\section*{XeF$_2$ etching of a bare silicon wafer: how the rate responds}

A bare silicon wafer is etched in a steady flow of XeF$_2$ at high pumping speed. If one operating condition is changed, does the etch rate rise or fall, and by how much? Each answer is first reasoned from the competition between pump and wafer for the etchant, then calculated from the loading law.

\subsection*{The loading law}

The results hold under these premises.
\begin{itemize}
\item The reactor, of volume $V$, is well mixed. The XeF$_2$ is an ideal gas of uniform number density $n$, with a Maxwell distribution at temperature $T$.
\item XeF$_2$ enters at $Q$ molecules per second and the pump removes $Sn$ per second. The pumping speed $S$, a volume per unit time, is independent of pressure and the same for all species.
\item The reaction is $2\,\mathrm{XeF_2}+\mathrm{Si}\to\mathrm{SiF_4}+2\,\mathrm{Xe}$, with both products entering the gas. An XeF$_2$ molecule striking the flat exposed area $A$ is consumed with probability $s$ and otherwise returns to the gas.
\item The probability $s$ is independent of the gas densities, and no other surface consumes XeF$_2$.
\end{itemize}

Kinetic theory gives the impingement flux $nv/4$, where $v=\sqrt{8k_BT/(\pi m)}$ is the mean speed of molecules of mass $m$. The wafer consumes $snvA/4$ molecules per second, so it acts as a second pump of speed $S_w$:
\begin{equation}
V\frac{dn}{dt}=Q-(S+S_w)\,n,\qquad S_w=\frac{svA}{4}.
\label{eq:balance}
\end{equation}
The density relaxes with time constant $\tau=V/(S+S_w)$ to the steady value $n=Q/(S+S_w)$, with partial pressure $p=nk_BT$. Two molecules remove one silicon atom, so a solid with $N$ atoms per unit volume recedes at the steady rate
\begin{equation}
R=\frac{snv}{8N}=\frac{Q}{2N\left[A+4S/(sv)\right]}.
\label{eq:law}
\end{equation}
This is the loading law. The fraction of the inflow that reacts, the utilisation $u$, puts it in two further forms:
\begin{equation}
u=\frac{S_w}{S+S_w},\qquad R=\frac{uQ}{2NA}=(1-u)R_0,\qquad R_0=\frac{Qsv}{8NS}.
\label{eq:util}
\end{equation}
Here $R_0$ is the rate for a vanishingly small area. High pumping speed means $S\gg S_w$, or $u\ll1$.

The two terms in the bracket of Eq.~\eqref{eq:law} make up the fractions $u$ and $1-u$ of their sum. Multiplying $Q$, $A$, $S$, $s$ and $v$ by factors $k_Q$, $k_A$, $k_S$, $k_s$ and $k_v$ therefore gives
\begin{equation}
\frac{R'}{R}=\frac{k_Q}{u\,k_A+(1-u)\,k_S/(k_sk_v)},
\label{eq:ratio}
\end{equation}
where primes mark values after the change and $u$ is the value before it. For small changes,
\begin{equation}
d\ln R=d\ln Q-u\,d\ln A+(1-u)\,(d\ln s+d\ln v-d\ln S).
\label{eq:small}
\end{equation}

\subsection*{Reference case}

All numbers belong to a model wafer with an assumed atomic density $N=5.0 \times 10^{22}$ cm$^{-3}$ and an assumed reaction probability $s=0.02$. One face, of diameter $200$ mm, is exposed. The conditions are $Q=1.0 \times 10^{19}$ s$^{-1}$, $S=0.3$ m$^3$/s, $V=0.02$ m$^3$ and $T=300$ K, and $m=169.3$ amu.

Then $v=194$ m/s, $S_w=0.0304$ m$^3$/s and $u=0.0921$: the pump takes more than nine tenths of the etchant. The partial pressure is $p=0.125$ Pa, the relaxation time is $\tau=0.0605$ s and the rate is $R=0.293$ nm/s. Each question starts from this state.

\subsection*{1. The inflow is doubled}

\emph{Reasoning.} Both sinks are linear in $n$, so their shares stay the same. The density must double to carry away twice the inflow, and the rate follows.

\emph{Calculation.} With $k_Q=2$, Eq.~\eqref{eq:ratio} gives $R'/R=2$ for any $u$, so $R'=0.586$ nm/s.

\subsection*{2. A larger wafer is loaded}

\emph{Reasoning.} A diameter of $300$ mm means $k_A=2.25$. The stronger sink lowers $n$, so the rate falls. Because the wafer is the minor sink, the total removal speed $S+S_w$ grows by the modest fraction $(k_A-1)u=0.115$. Expect a loss of about a tenth.

\emph{Calculation.}
\begin{equation}
\frac{R'}{R}=\frac{1}{1+(k_A-1)u}=0.897,
\end{equation}
a loss of $10.3$\,\%. The volume of silicon removed per second, $AR$, rises by the factor $2.02$, and so does $u$.

The total pressure moves opposite to $p$. The pump carries $(1-u)Q$ molecules of XeF$_2$, $uQ$ of Xe and $uQ/2$ of SiF$_4$ per second, so
\begin{equation}
p_{\mathrm{tot}}=\left(1+\frac{u}{2}\right)\frac{Qk_BT}{S}.
\end{equation}
With the larger wafer it rises by $4.5$\,\%, while $p$ falls in proportion to $R$.

\subsection*{3. The pumping speed is doubled}

\emph{Reasoning.} Faster pumping removes molecules that could have reacted, so the rate falls. The major sink doubles and the minor one does not, so a little more than half the rate should remain.

\emph{Calculation.} With $k_S=2$,
\begin{equation}
\frac{R'}{R}=\frac{1}{2-u}=0.524.
\end{equation}

\subsection*{4. The reaction probability is doubled}

\emph{Reasoning.} Immediately after a sudden change, $n$ still has its old value and the rate is doubled. The wafer then depletes the gas as a wafer of twice the area would, which takes back a fraction of about $u$. The steady rate should nearly double.

\emph{Calculation.} With $k_s=2$,
\begin{equation}
\frac{n'}{n}=\frac{1}{1+u},\qquad \frac{R'}{R}=\frac{2}{1+u}=1.83.
\end{equation}
At fixed $Q$ and $A$, Eq.~\eqref{eq:util} gives $R'/R=u'/u$. Since $u'<1$, no increase of $s$ can raise the rate by more than the factor $1/u=10.9$.

\subsection*{5. The gas is warmed}

\emph{Reasoning.} Let $T$ rise to $360$ K with $Q$, $S$ and $s$ held fixed. The mean speed grows by $9.54$\,\%, so molecules strike the wafer more often and the rate rises. By Eq.~\eqref{eq:small} a fraction $1-u$ of this gain survives depletion, which suggests about $8.7$\,\%.

\emph{Calculation.} With $k_v=\sqrt{T'/T}$,
\begin{equation}
\frac{R'}{R}=\frac{k_v}{1+(k_v-1)u}=1.086,
\end{equation}
a gain of $8.6$\,\%.

The sign reverses if the inflow is adjusted to hold $p$ fixed. Then $n\propto1/T$ and $v\propto\sqrt{T}$, so the first form of Eq.~\eqref{eq:law} gives $R'/R=1/k_v=0.913$. The required inflow factor is $k_Q=[1+(k_v-1)u]/k_v^2=0.841$.

\subsection*{6. The gas exchange is doubled at fixed $Q/S$}

\emph{Reasoning.} Doubling $Q$ and $S$ together leaves $R_0$ unchanged and roughly halves $u$, the fraction by which $R$ falls short of $R_0$. Expect a gain of about $u/2$, or $4.6$\,\%.

\emph{Calculation.} With $k_Q=k_S=k$,
\begin{equation}
\frac{R'}{R}=\frac{1}{1-u+u/k},
\end{equation}
a gain of $4.8$\,\% for $k=2$. As $k\to\infty$ the rate approaches $R_0=0.323$ nm/s.

\subsection*{The responses compared}

The column $u\to0$ is the high-pumping limit of Eq.~\eqref{eq:ratio}; the later columns refer to the reference case.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $R'/R$, $u\to0$ & $R'/R$ & $R'$ (nm/s) & $p'/p$ \\
\hline
$Q$ doubled & $2$ & $2$ & $0.586$ & $2$ \\
Larger wafer & $1$ & $0.897$ & $0.263$ & $0.897$ \\
$S$ doubled & $1/2$ & $0.524$ & $0.154$ & $0.524$ \\
$s$ doubled & $2$ & $1.83$ & $0.537$ & $0.916$ \\
Gas warmed, $Q$ fixed & $1.10$ & $1.09$ & $0.318$ & $1.19$ \\
$Q$ and $S$ doubled & $1$ & $1.05$ & $0.307$ & $1.05$ \\
\hline
\end{tabular}
\end{center}

In Eq.~\eqref{eq:small} the sensitivities to area and pumping speed, $-u$ and $-(1-u)$, add up to $-1$, so reducing the magnitude of one increases that of the other. Doubling the area costs the fraction $u/(1+u)=S_w/(S+2S_w)$ of the rate. Keeping this loss at or below a tolerance $\delta<1/2$ requires
\begin{equation}
S\ge S_w\left(\frac{1}{\delta}-2\right).
\end{equation}
For $\delta=2$\,\% the model needs at least $1.46$ m$^3$/s. At that speed the inflow must be $4.51$ times larger to restore the reference rate, and $98.0$\,\% of the XeF$_2$ leaves through the pump unreacted.

The etch rate $R$ is plotted against the pumping speed for the 200 mm reference wafer and the larger 300 mm wafer, with $Q$, $s$ and $T$ at their reference values. At low $S$ each wafer consumes nearly all the etchant and its rate levels off towards $Q/(2NA)$, while at high $S$ both curves approach $R_0\propto1/S$, so insensitivity to area is paid for with a lower rate. For the reference wafer the two limits cross at $S=S_w=0.0304$ m$^3$/s, about a tenth of the reference speed of 0.3 m$^3$/s.

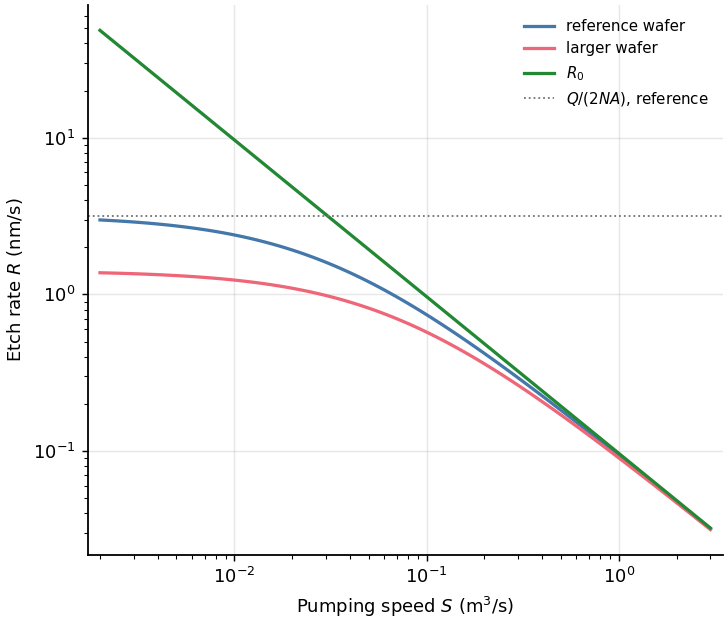

